# Singlet and triplet pairs in a state of spin $S$

## What is counted

**Student:** I do not see how a state of $N$ electrons can contain a definite number of singlet pairs. The electrons are indistinguishable, and the wavefunction may mix any number of determinants. What is being counted?

**Lecturer:** The trace of a density matrix. I use atomic units, with energies in hartrees ($E_\mathrm h$), and three premises. First, the function $\Psi(x_1,\dots,x_N)$, with $N\ge2$ and $x_i=(\mathbf r_i,\sigma_i)$, is normalised. Second, it is antisymmetric under exchange of any two electrons. Third, it is an eigenfunction of $\hat S^2$ with eigenvalue $S(S+1)$, where $\hat{\mathbf S}=\sum_i\hat{\mathbf s}_i$.

Write $\tau$ for the space and spin coordinates of electrons 3 to $N$, and let integration over $\tau$ include the spin sums. The two-particle density matrix is

$$\Gamma(x_1,x_2;x_1',x_2')=\frac{N(N-1)}2\int\Psi(x_1,x_2,\tau)\,\Psi^*(x_1',x_2',\tau)\,d\tau .$$

In this convention its trace is the number of unordered pairs, $N(N-1)/2$.

**Student:** That counts all pairs. How do you tell the singlets from the triplets?

**Lecturer:** Two spins of one half couple to spin 0 or spin 1, so

$$(\hat{\mathbf s}_i+\hat{\mathbf s}_j)^2=\tfrac32+2\,\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j$$

has the eigenvalues 0 and 2. Hence $\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j$ equals $-3/4$ on the singlet and $+1/4$ on each of the three triplet functions. The operators

$$\hat P^{ij}_\mathrm S=\tfrac14-\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j,\qquad \hat P^{ij}_\mathrm T=\tfrac34+\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j \tag{1}$$

are therefore 1 on their own subspace and 0 on the other. They are orthogonal projectors, and they add up to the identity. The spin-adapted density matrices are

$$\Gamma_\mathrm S=\hat P^{12}_\mathrm S\,\Gamma\,\hat P^{12}_\mathrm S,\qquad \Gamma_\mathrm T=\hat P^{12}_\mathrm T\,\Gamma\,\hat P^{12}_\mathrm T ,$$

and their traces over space and spin are what I call $N_\mathrm S$ and $N_\mathrm T$. The upright subscripts stand for singlet and triplet, and $N_\mathrm T$ includes all three triplet components.

## The count

**Student:** Your definition singles out electrons 1 and 2.

**Lecturer:** Antisymmetry removes that distinction. By the cyclic property of the trace and $\hat P^2=\hat P$,

$$N_\mathrm S=\frac{N(N-1)}2\,\langle\Psi|\hat P^{12}_\mathrm S|\Psi\rangle .$$

Relabelling the integration variables turns $\hat P^{12}_\mathrm S$ into $\hat P^{ij}_\mathrm S$ and multiplies both $\Psi$ and $\Psi^*$ by the sign of the permutation. The two signs cancel. Every pair thus has the same expectation value, and

$$N_\mathrm S=\Big\langle\sum_{i<j}\hat P^{ij}_\mathrm S\Big\rangle . \tag{2}$$

Now square the total spin. Each of the $N$ diagonal terms gives $3/4$, and each unordered pair occurs twice:

$$\hat S^2=\frac{3N}4+2\sum_{i<j}\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j .$$

Sum the first projector in (1) over the pairs and eliminate the scalar products:

$$\sum_{i<j}\hat P^{ij}_\mathrm S=\frac{N(N-1)}8-\frac12\Big(\hat S^2-\frac{3N}4\Big)=\frac{N(N+2)}8-\frac{\hat S^2}2 . \tag{3}$$

The third premise replaces $\hat S^2$ by $S(S+1)$. The triplet count is the remainder, $N(N-1)/2-N_\mathrm S$, and $4N(N-1)-N(N+2)=3N(N-2)$. The result is

$$\boxed{N_\mathrm S=\frac{N(N+2)}8-\frac{S(S+1)}2,\qquad N_\mathrm T=\frac{3N(N-2)}8+\frac{S(S+1)}2 .} \tag{4}$$

Raising the spin from $S$ to $S+1$ at fixed $N$ increases $S(S+1)/2$ by $S+1$. It therefore turns $S+1$ singlet pairs into triplet pairs.

**Student:** You have used no Hamiltonian. Surely correlation changes these numbers?

**Lecturer:** It cannot, as long as the three premises hold. Equation (4) applies to a single determinant that is a spin eigenfunction, to a multireference function and to a fully correlated one, in a finite or a complete basis. If you give up the third premise, for example by mixing spins through spin–orbit coupling, the operator identity (3) survives. Equation (4) then holds with $\langle\hat S^2\rangle$ in place of $S(S+1)$.

**Student:** Then take three electrons with $S=1/2$. I get $N_\mathrm S=N_\mathrm T=3/2$. What is half a pair?

**Lecturer:** Equation (2) is a sum of probabilities, so it need not be an integer. Each of the three pairs is a singlet with probability one half. Projectors that share an electron, such as $\hat P^{12}_\mathrm S$ and $\hat P^{23}_\mathrm S$, do not commute, so the eigenvalues of their sum need not be sums of zeros and ones.

**Student:** I would have counted the pairs of opposite spin. With spin projection $M$ there are $N_\alpha N_\beta=N^2/4-M^2$ of them, which is not your formula.

**Lecturer:** Your number includes the triplet component with zero projection. We can remove it by hand for a determinant with $c$ doubly occupied orbitals and $n$ singly occupied orbitals of spin $\alpha$, all orthonormal. By the Slater–Condon rules, the expectation value (2) is a sum over the two-electron determinants formed from the occupied spin orbitals. Two electrons in the same spatial orbital are a singlet and contribute 1. Two of equal spin are a triplet and contribute 0. Two of opposite spin in different orbitals are an equal mixture of singlet and triplet and contribute $1/2$.

Each doubly occupied orbital then gives 1. Each pair of doubly occupied orbitals contains two opposite-spin pairs across the orbitals and gives 1. Each combination of a doubly and a singly occupied orbital gives $1/2$. Altogether

$$N_\mathrm S=c+\frac{c(c-1)}2+\frac{cn}2=\frac{c(c+n+1)}2 . \tag{5}$$

Putting $N=2c+n$ and $S=n/2$ into (4) gives the same expression.

## What a finite basis misses

**Student:** Why should a basis set care? The Coulomb repulsion does not act on spin.

**Lecturer:** Antisymmetry ties the spin of a pair to its spatial form. Introduce the pair centre $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and the separation $\mathbf r=\mathbf r_1-\mathbf r_2$, a change of variables with unit Jacobian. Split $\Psi$ into $\Psi_\mathrm S=\hat P^{12}_\mathrm S\Psi$ and $\Psi_\mathrm T=\hat P^{12}_\mathrm T\Psi$. The singlet spin function is odd under exchange, so $\Psi_\mathrm S$ is even in $\mathbf r$. The triplet spin functions are even, so $\Psi_\mathrm T$ is odd in $\mathbf r$. For a smooth $\Psi$,

$$\Psi_\mathrm S=\phi_0+O(r^2),\qquad \Psi_\mathrm T=\mathbf g\cdot\mathbf r+O(r^3), \tag{6}$$

where $\phi_0$ and $\mathbf g$ depend on $\mathbf R$, $\tau$ and the two spins. The triplet part vanishes at the point where $1/r$ is singular.

**Student:** That is a statement about shapes. I want an energy, with its power of the highest angular momentum $L$ in the basis.

**Lecturer:** Then I need three further premises, which define a model of the truncation error. The energies that follow are results of this model, whereas (4) does not depend on it.

1. $\Psi$ is a reference function made of finitely many determinants whose orbitals are polynomials times Gaussians. It is therefore smooth and decays rapidly.

2. The basis has a single centre, is radially complete, and contains spherical harmonics up to degree $L$. At distance $R$ from the centre, degree $l$ has the tangential wave number $\sqrt{l(l+1)}/R$, which approaches $(l+\tfrac12)/R$ for large $l$. I represent the truncation by a cut in the relative wave vector $\mathbf k$ of the pair, placed midway between degrees $L$ and $L+1$. The component $p$ of $\mathbf k$ along $\mathbf R$ is unrestricted. The part perpendicular to $\mathbf R$, of magnitude $q$, is omitted when $q>K=\lambda/R$, with $\lambda=L+1$.

3. The missing correlation energy is the second-order energy for scattering each pair by $1/r$ into the omitted wave vectors, at fixed $\mathbf R$ and $\tau$. The energy denominator is the relative kinetic energy, which is $k^2$ because the reduced mass is $1/2$.

A second-order energy with positive denominators is negative, so leaving it out raises the total energy, by

$$\varepsilon=\mathcal I\left[\int_{q>K}\frac{d^3k}{(2\pi)^3}\,\frac{|F(\mathbf k)|^2}{k^2}\right],\qquad F(\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf r}\,\frac{\Psi}{r}\,d^3r . \tag{7}$$

Here $\mathcal I$ collects the remaining integrations and the number of pairs:

$$\mathcal I[f]=\frac{N(N-1)}2\sum_{\sigma_1,\sigma_2}\int f\,d^3R\,d\tau .$$

Singlet and triplet spin functions are orthogonal, so the spin sum removes the cross term and $\varepsilon=\varepsilon_\mathrm S+\varepsilon_\mathrm T$.

**Student:** You still need $F$, and you have not specified the orbitals.

**Lecturer:** For large $L$ we need $F$ at large $k$. The function $\Psi/r$ is smooth away from $r=0$, so that behaviour follows from transforming the series (6) term by term. The transform of $1/r$ is $4\pi/k^2$, and multiplication by $\mathbf r$ becomes $i\nabla_{\mathbf k}$. Thus

$$F_\mathrm S=\frac{4\pi\phi_0}{k^2}+O(k^{-4}),\qquad F_\mathrm T=-\frac{8\pi i\,\mathbf g\cdot\mathbf k}{k^4}+O(k^{-5}). \tag{8}$$

**Student:** I thought slow convergence came from the cusp. Your $\Psi$ has none.

**Lecturer:** The cusp is in the first-order correction $\chi$, whose transform is $-F/k^2$, so that $\nabla_{\mathbf r}^2\chi=\Psi/r$. Since $\nabla^2(r/2)=1/r$ and $\nabla^2(r\,\mathbf g\cdot\mathbf r/4)=\mathbf g\cdot\mathbf r/r$, the corrected functions contain $\phi_0(1+r/2)$ and $\mathbf g\cdot\mathbf r\,(1+r/4)$. These are the singlet and triplet cusps, and (7) is the energy in their omitted Fourier components.

To evaluate it, use cylindrical coordinates about $\mathbf R$. After averaging over the azimuth, $d^3k=2\pi q\,dq\,dp$ and $k^2=p^2+q^2$. The substitution $p=q\tan u$ gives, over the whole real line,

$$\int\frac{dp}{k^6}=\frac{3\pi}{8q^5},\qquad \int\frac{p^2\,dp}{k^{10}}=\frac{5\pi}{128\,q^7},\qquad \int\frac{dp}{k^{10}}=\frac{35\pi}{128\,q^9}.$$

For the singlet, the leading term of (8) makes the $\mathbf k$ integral in (7)

$$4|\phi_0|^2\int_K^\infty\frac{3\pi}{8q^5}\,q\,dq=\frac{\pi|\phi_0|^2}{2K^3}.$$

For the triplet, split $\mathbf g$ into $g_\parallel$ along $\mathbf R$ and $\mathbf g_\perp$ across it. The azimuthal average of $|\mathbf g\cdot\mathbf k|^2$ is $|g_\parallel|^2p^2+|\mathbf g_\perp|^2q^2/2$, and the integral becomes

$$16\int_K^\infty\frac{\pi}{128\,q^7}\Big(5|g_\parallel|^2+\frac{35}2|\mathbf g_\perp|^2\Big)q\,dq=\frac{\pi\,\big(2|g_\parallel|^2+7|\mathbf g_\perp|^2\big)}{16K^5}.$$

Now insert $K=\lambda/R$. The Gaussian decay of $\Psi$ outweighs the powers of $R$, so the limit of large $\lambda$ can be taken under the remaining integrals:

$$\varepsilon_\mathrm S=\frac{A}{\lambda^3}+O(\lambda^{-5}),\qquad A=\frac\pi2\,\mathcal I\big[R^3|\phi_0|^2\big], \tag{9}$$

$$\varepsilon_\mathrm T=\frac{B}{\lambda^5}+O(\lambda^{-7}),\qquad B=\frac\pi{16}\,\mathcal I\big[R^5\big(2|g_\parallel|^2+7|\mathbf g_\perp|^2\big)\big]. \tag{10}$$

Provided $A$ and $B$ do not vanish, the singlet pairs leave an error that falls as $L^{-3}$, and the triplet pairs one that falls as $L^{-5}$.

## Does the count fix the sign of the bias?

**Student:** So higher spin means fewer singlet pairs, a smaller error, and a basis that favours high spin. But $N_\mathrm S$ appears nowhere in (9).

**Lecturer:** It does not, and the count by itself does not prove that conclusion. $N_\mathrm S$ integrates $|\Psi_\mathrm S|^2$ over all separations, while $A$ samples it at zero separation. A two-electron singlet built from two different real orthonormal orbitals $a$ and $b$ has $\phi_0=\sqrt2\,a(\mathbf R)\,b(\mathbf R)$ times its spin function. Move the orbitals apart, and $A$ tends to zero while $N_\mathrm S$ stays at 1.

To get a definite sign, I compare states under three conditions. They share a closed-shell core. Their $n$ remaining electrons, in orbitals orthogonal to the core, have the same spin-summed one-particle density matrix $D$. The high-spin state has $S=n/2$.

**Student:** The core electrons also pair with the open-shell electrons. Why should those pairs not depend on the spin coupling?

**Lecturer:** Equation (7) is the expectation value of a spin-free pair operator $\sum_{i<j}\hat w_{ij}$. For core orbitals $m$ and open-shell orbitals $t,u$, the Slater–Condon rules give

$$\varepsilon=\varepsilon_\mathrm{core}+\sum_{t,u}D_{tu}\sum_m\big(2\langle tm|\hat w|um\rangle-\langle tm|\hat w|mu\rangle\big)+\varepsilon_\mathrm{open}.$$

The integrals list the orbitals in the order electron 1, electron 2, and $\varepsilon_\mathrm{open}$ is (7) for the $n$-electron open-shell function alone. An open-shell electron of either spin meets two electrons in each core orbital and exchanges with one of them. That is why the middle term depends on the open shell through $D$ alone. The first two terms therefore cancel between the states, at every $L$.

Now apply (4) to the open shell. For $S=n/2$,

$$N_\mathrm S^\mathrm{open}=\frac{n(n+2)}8-\frac12\cdot\frac n2\Big(\frac n2+1\Big)=0 .$$

This trace is proportional to the squared norm of the singlet part, so that part vanishes, and with it $A^\mathrm{open}$ of the high-spin state. For a state of lower spin, $A^\mathrm{open}$ is the integral of a non-negative function. Define the gap $\Delta E=E_\mathrm{low}-E_\mathrm{high}$, where the labels refer to the spin. Its truncation error is

$$\Delta E_L-\Delta E_\infty=\varepsilon_\mathrm{low}-\varepsilon_\mathrm{high}=\frac{A^\mathrm{open}_\mathrm{low}}{\lambda^3}+O(\lambda^{-5}). \tag{11}$$

If the open-shell electrons of the low-spin state have a non-zero amplitude to meet, the leading term is positive. For sufficiently large $L$ the finite basis then raises the low-spin state more than the high-spin state. Under these conditions it favours high spin.

## Triplet and singlet O₂

**Student:** Show me the size of the effect for a molecule.

**Lecturer:** Take the process gas O₂, with $N$ = 16 electrons and 120 pairs. For $S=0$, equation (4) gives $N_\mathrm S$ = 36 and $N_\mathrm T$ = 84. For $S=1$ it gives $N_\mathrm S$ = 35 and $N_\mathrm T$ = 85, in agreement with (5) for $c=7$ and $n=2$. One pair changes its character.

For the energies I assume a model: seven closed shells common to all the states, and two electrons in a pair of $\pi_g$ orbitals. With the origin at the bond midpoint and the bond along $z$, I take the one-centre forms

$$\pi_x=C\,xz\,e^{-\zeta(x^2+y^2+z^2)},\qquad \pi_y=C\,yz\,e^{-\zeta(x^2+y^2+z^2)} .$$

The assumed exponent is $\zeta$ = 0.5 in atomic units, and normalisation requires $C^2=16\zeta^2(2\zeta/\pi)^{3/2}$. With the first factor of each product belonging to electron 1, the spatial pair functions are

$${}^3\Sigma_g^-:\ \frac{\pi_x\pi_y-\pi_y\pi_x}{\sqrt2},\qquad {}^1\Delta_g:\ \frac{\pi_x\pi_y+\pi_y\pi_x}{\sqrt2},\qquad {}^1\Sigma_g^+:\ \frac{\pi_x\pi_x+\pi_y\pi_y}{\sqrt2}.$$

The second is one of the two components of ${}^1\Delta_g$. In all three, $D$ is the unit matrix on $\pi_x$ and $\pi_y$, so (11) applies.

Write $\mathbf R=(X,Y,Z)$ and leave out the normalised spin functions. Setting $\mathbf r=0$ in the singlets gives

$$\phi_0({}^1\Delta_g)=\sqrt2\,C^2XYZ^2e^{-2\zeta R^2},\qquad \phi_0({}^1\Sigma_g^+)=\frac{C^2}{\sqrt2}\,(X^2+Y^2)Z^2e^{-2\zeta R^2}.$$

The triplet contains the factor $x_1y_2-y_1x_2=Yr_x-Xr_y$, so

$$\mathbf g=\frac{C^2}{\sqrt2}\,Z^2e^{-2\zeta R^2}\,(Y,-X,0).$$

This vector is perpendicular to $\mathbf R$, and $g_\parallel=0$.

**Student:** The answer will depend on the exponent you made up.

**Lecturer:** The exponent cancels, although the dependence on the assumed shape remains. All three coefficients contain the same radial integral,

$$C^4\int_0^\infty R^{13}e^{-4\zeta R^2}dR=\frac{6!\,C^4}{2(4\zeta)^7}=\frac{45}{\pi^3}.$$

Over the unit sphere, $X^2Y^2Z^4$ integrates to $4\pi/315$, $(X^2+Y^2)^2Z^4$ to $32\pi/315$, and $(X^2+Y^2)Z^4$ to $8\pi/35$. Equations (9) and (10) then give, in hartrees,

$$A({}^1\Delta_g)=\frac\pi2\cdot2\cdot\frac{4\pi}{315}\cdot\frac{45}{\pi^3}=\frac4{7\pi},$$

$$A({}^1\Sigma_g^+)=\frac\pi2\cdot\frac12\cdot\frac{32\pi}{315}\cdot\frac{45}{\pi^3}=\frac8{7\pi},$$

$$B({}^3\Sigma_g^-)=\frac{7\pi}{16}\cdot\frac12\cdot\frac{8\pi}{35}\cdot\frac{45}{\pi^3}=\frac9{4\pi}.$$

The leading term of the energy missed by the open-shell pair is then, in meV:

| $L$ | ${}^3\Sigma_g^-$: $B/\lambda^5$ | ${}^1\Delta_g$: $A/\lambda^3$ | ${}^1\Sigma_g^+$: $A/\lambda^3$ |
|---|---|---|---|
| 4 | 6.24 | 39.6 | 79.2 |
| 6 | 1.16 | 14.4 | 28.9 |
| 8 | 0.330 | 6.79 | 13.6 |

**Student:** Do I subtract the triplet column from a singlet column to get the error of the gap?

**Lecturer:** The triplet column is of order $\lambda^{-5}$, the order we dropped from the singlet columns in (9). By (11), the leading error of each gap is the singlet entry itself. At that order the model places ${}^1\Delta_g$ too high relative to the triplet by 39.6 meV at $L$ = 4, and by 6.79 meV at $L$ = 8. For ${}^1\Sigma_g^+$ the leading error is twice as large, although both singlets have the same 36 singlet pairs. The count shows that each singlet has one singlet pair more than the triplet, and that pair's amplitude at zero separation sets the size of the bias.

The two singlet lines run parallel, a factor of 2 apart, when I plot the leading term of the energy missed by the open-shell pair against $\lambda=L+1$ on logarithmic axes. They have slope $-3$ and the triplet line has slope $-5$, and none of the three depends on $\zeta$. The triplet term therefore shrinks from 16 per cent of the ${}^1\Delta_g$ term at $L$ = 4 to 4.9 per cent at $L$ = 8.

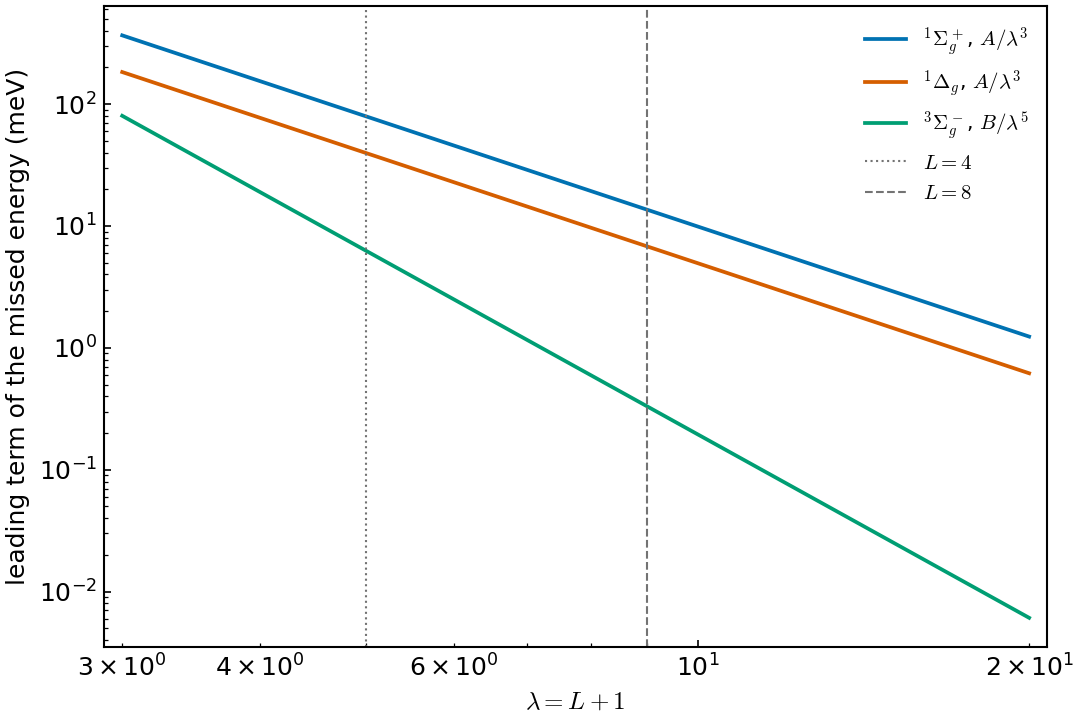

